The quantum Jarzynski equality from two energy measurements

Premises and conventions

A system with a finite-dimensional state space has the Hamiltonian H₀ = Σₙ Eₙ Pₙ at time 0 and H₁ = Σₘ E′ₘ Qₘ at time τ. The Pₙ and Qₘ project onto the energy eigenspaces, which may be degenerate, and each set sums to the identity I. With a single β = 1/(k_B T) > 0, define for j = 0, 1

Zⱼ = Tr exp(−βHⱼ),  ρⱼ = exp(−βHⱼ)/Zⱼ,  ΔF = −β⁻¹ ln(Z₁/Z₀).

One run has four steps: prepare the Gibbs state ρ₀, measure H₀ projectively, let the system evolve until τ, and measure H₁ projectively. A run with outcomes n and m is assigned the value

W = E′ₘ − Eₙ.  (1)

The evolution is the same linear map for every first outcome,

Φ(X) = Σₖ Kₖ X Kₖ†,  with Σₖ Kₖ†Kₖ = I.

This form preserves positivity and the trace. The map is called unital if Φ(I) = I. Unitary evolution has a single operator K = U and is unital because UU† = I. In that case W is the work done on the system. For an open system W also includes energy exchanged with the environment.

At each "Predict", write down your answer before reading on.

Problem 1. The statistics of a run

Find the joint probability p(m,n) of the two outcomes, and the mean ⟨W⟩.

Solution. The first measurement gives n with probability Tr(Pₙρ₀) and leaves the state Pₙρ₀Pₙ/Tr(Pₙρ₀). Evolve this state, take the probability of outcome m, and multiply by the probability of n. The normalising trace cancels:

p(m,n) = Tr[Qₘ Φ(Pₙρ₀Pₙ)].

Predict: what does ρ₀ look like inside one eigenspace of H₀?

It is a multiple of the projector, Pₙρ₀Pₙ = Pₙ exp(−βEₙ)/Z₀. By linearity,

p(m,n) = [exp(−βEₙ)/Z₀] Tr[Qₘ Φ(Pₙ)].  (2)

Since Σₙ Pₙρ₀Pₙ = ρ₀, the sum of all p(m,n) is Tr Φ(ρ₀) = 1. Weighting the same sum with (1) gives

⟨W⟩ = Tr[H₁Φ(ρ₀)] − Tr[H₀ρ₀].  (3)

Problem 2. The exponential average

Evaluate ⟨exp(−βW)⟩, and find a condition under which it is independent of the evolution.

Solution. Multiply (2) by exp(−βE′ₘ) exp(+βEₙ) and sum over both outcomes.

Predict: which of the two energies survives?

The factor exp(+βEₙ) cancels the initial Boltzmann weight, so the final energy survives:

⟨exp(−βW)⟩ = (1/Z₀) Σₘ Σₙ exp(−βE′ₘ) Tr[Qₘ Φ(Pₙ)].

The sum over n turns Φ(Pₙ) into Φ(I). The sum over m gives exp(−βH₁) = Z₁ρ₁. Hence

⟨exp(−βW)⟩ = γ exp(−βΔF),  γ = Tr[ρ₁Φ(I)].  (4)

For a unital map γ = Tr ρ₁ = 1, and we obtain the quantum Jarzynski equality:

⟨exp(−βW)⟩ = Z₁/Z₀ = exp(−βΔF).  (5)

The premises were an initial Gibbs state, two projective energy measurements and unital evolution between them. No step restricted the speed of the driving. The evolved state Φ(ρ₀) need not equal ρ₁, which entered through the sum over m.

Problem 3. The mean and the tail

Derive a lower bound on ⟨W⟩. For unital evolution, bound the probability that W lies below ΔF by at least an energy ζ > 0.

Solution. The exponential is convex and lies above its tangent at ⟨y⟩:

exp(y) ≥ exp(⟨y⟩) (1 + y − ⟨y⟩).

Averaging gives Jensen's inequality, ⟨exp(y)⟩ ≥ exp(⟨y⟩). Put y = −βW, use (4), take logarithms and divide by −β, which reverses the inequality:

⟨W⟩ ≥ ΔF − β⁻¹ ln γ.  (6)

For unital evolution this becomes

⟨W⟩ ≥ ΔF.  (7)

Predict: if ⟨W⟩ > ΔF, can every run have W ≥ ΔF?

It cannot. The quantity exp[−β(W − ΔF)] would be at most 1 in every run and below 1 with nonzero probability. Its mean would be below 1, contradicting (5). Runs with W < ΔF must therefore occur.

Each run with W ≤ ΔF − ζ has exp[−β(W − ΔF)] ≥ exp(βζ), and the other runs contribute positive terms to the mean. Thus 1 ≥ exp(βζ) Prob(W ≤ ΔF − ζ), or

Prob(W ≤ ΔF − ζ) ≤ exp(−βζ).  (8)

Problem 4. A sudden rotation of the drive axis

Model the electron spin of a nitrogen-vacancy (NV) centre in diamond as two spin sublevels driven on resonance by microwaves. Assume that no other level takes part and that the Hamiltonian in the frame rotating with the drive is

H = (ħΩ/2) σ(φ),  σ(φ) = σx cos φ + σy sin φ.

Here σx and σy are Pauli matrices, Ω > 0 is the Rabi angular frequency, and the microwave phase φ sets the drive axis. From here on, energy, work and temperature refer to this rotating-frame Hamiltonian.

The drive jumps from (Ω₀, φ = 0) to (Ω₁, φ = θ). Find the distribution of W, check (5), and calculate ⟨W⟩.

Solution. Write a = βħΩ₀/2 and b = βħΩ₁/2. Since σ(φ)² = I and Tr σ(φ) = 0, the eigenvalues of σ(φ) are ±1. Label the outcomes by n, m = ±1:

Pₙ = [I + nσx]/2,  Qₘ = [I + mσ(θ)]/2,  βW = mb − na.

The partition functions are Z₀ = 2 cosh a and Z₁ = 2 cosh b, so

ΔF = −β⁻¹ ln(cosh b/cosh a).  (9)

"Sudden" means the limit τ → 0 with H bounded, in which U → I.

Predict: the state has no time to change. Must the second outcome repeat the first?

No, because the second measurement uses a different axis. From Tr[σ(θ)σx] = 2 cos θ we get Tr(QₘPₙ) = (1 + mn cos θ)/2, and (2) becomes

p(m,n) = exp(−na) (1 + mn cos θ)/(4 cosh a).  (10)

Multiplying by exp(na − mb) removes the factor exp(−na). The term in cos θ is then odd in n and drops out of the sum:

⟨exp(−βW)⟩ = Σₘ exp(−mb)/(2 cosh a) = cosh b/cosh a.

This is (5), for every θ. Equation (10) also gives ⟨n⟩ = −tanh a and ⟨m⟩ = −cos θ tanh a, so

⟨W⟩ = (ħ/2)(Ω₀ − Ω₁ cos θ) tanh a.  (11)

The mean work depends on the angle, although the exponential average does not.

Problem 5. Opening the system

Between the jump and the second measurement, let an environment replace the spin state, with probability r, by

χ = [I − uσ(θ)]/2,  0 ≤ u ≤ 1.

For u = 0 this randomises the spin, and for u = 1 it resets the spin to the lower level of H₁. Take the whole evolution to be Φ(X) = (1 − r)X + rχ Tr X. Find γ and ⟨W⟩.

Solution. The map has the required form, with the operators √(1 − r) I and √(rχⱼ) |j⟩⟨k|, where χⱼ and |j⟩ are the eigenvalues and eigenvectors of χ and k runs over the same basis.

Predict: does (5) survive randomisation, reset, both or neither?

Apply the map to the identity. Since Tr I = 2,

Φ(I) = I − ru σ(θ).

With ρ₁ = [I − σ(θ) tanh b]/2, equation (4) gives

γ = 1 + ru tanh b.  (12)

Randomisation is unital and preserves (5), although it is not unitary for r > 0. A reset with r > 0 gives γ > 1, so (4) takes the place of (5). Inserting ρ₀ = [I − σx tanh a]/2 into (3) yields

⟨W⟩ = (ħ/2)[Ω₀ tanh a − (1 − r)Ω₁ cos θ tanh a − ruΩ₁].  (13)

Problem 6. The NV spin in numbers

Assume a Rabi frequency f₀ = Ω₀/2π = 10 MHz and an initial state (I − ησx)/2 with an assumed polarisation η = 0.6. Rotate the axis suddenly by θ = π/3. The results belong to this model, and energies are quoted as frequencies by dividing by h = 2πħ.

(a) Find the spin temperature and the work distribution for a pure rotation, Ω₁ = Ω₀. Check (5), (7) and (8).
(b) Let the Rabi frequency jump at the same moment to an assumed Ω₁/2π = 15 MHz. Check (5) and (7).
(c) Return to Ω₁ = Ω₀ and add the environment of Problem 5, with an assumed r = 0.5. Compare u = 0 with u = 1.

Solution. (a) The initial state is the Gibbs state of H₀ with tanh a = η. Thus a = 0.693, and the rotating-frame spin temperature is T = hf₀/(2k_B a) = 0.346 mK.

Predict: what is ΔF for a pure rotation?

The spectrum is unchanged, so ΔF = 0 and the exponential average must be 1. By (10), the outcome changes with probability sin²(θ/2). The values W = ±hf₀ have probabilities ½(1 ± η) sin²(θ/2), and W = 0 has probability cos²(θ/2):

W/h = +10 MHz: probability 0.200, exp(−βW) = 0.250, product 0.0500
W/h = 0: probability 0.750, exp(−βW) = 1, product 0.750
W/h = −10 MHz: probability 0.0500, exp(−βW) = 4, product 0.200

The products sum to 1, as (5) requires. Equation (11) gives ⟨W⟩/h = 1.50 MHz, which is above ΔF/h = 0. With ζ = hf₀, the probability 0.0500 of negative work lies below the bound 0.250 from (8).

(b) Now b = 1.04. The four values of W/h are ±2.50 MHz for m = n and ±12.5 MHz for m = −n. Summing exp(−βW) with the probabilities (10) gives 1.273, equal to cosh b/cosh a. Hence ΔF/h = −1.74 MHz, while ⟨W⟩/h = 0.750 MHz. The mean work exceeds the free-energy change by h × 2.49 MHz, in agreement with (7).

(c) Predict: with ΔF = 0, which of the two environments could make ⟨W⟩ negative?

Randomisation cannot, because it is unital and obeys (7). For u = 0 the exponential average stays at 1, and (13) gives ⟨W⟩/h = 2.25 MHz.

For the reset, u = 1, equation (12) gives ⟨exp(−βW)⟩ = γ = 1.30, and (13) gives ⟨W⟩/h = −0.250 MHz. The mean energy change of the spin now lies below ΔF = 0, and it remains above the bound (6) for this non-unital map, −(k_B T/h) ln γ = −1.89 MHz.

Randomisation keeps ⟨W⟩ above ΔF = 0 for every r, whereas the reset takes it below zero for r > 0.43, though never below the bound (6). The figure shows both means and this bound, divided by h, against r for Ω₁ = Ω₀, f₀ = 10 MHz, η = 0.6 and θ = π/3. At r = 0 the two means meet at the value for the pure rotation, and (6) reduces to (7).

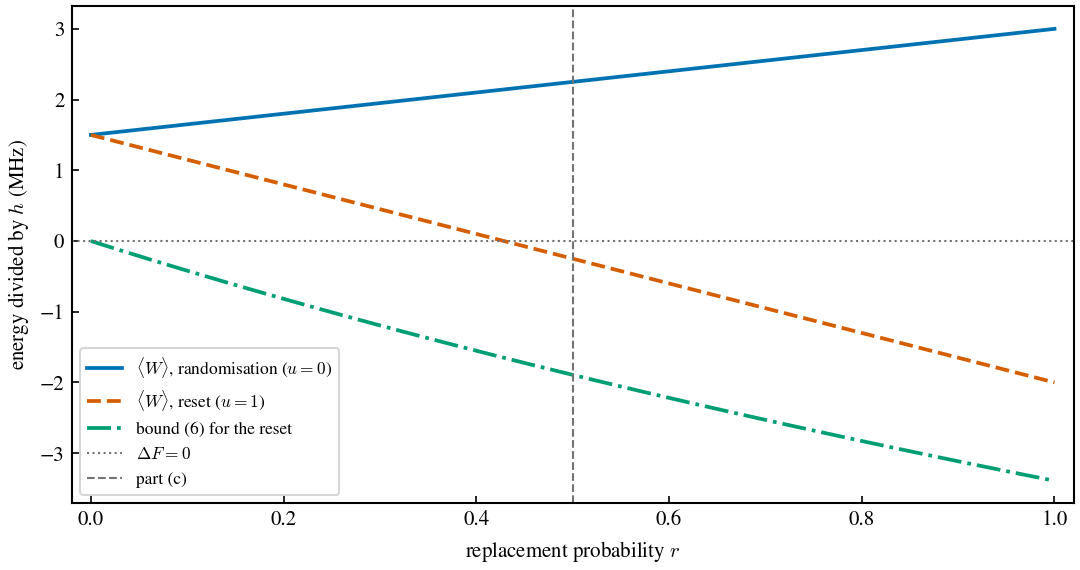

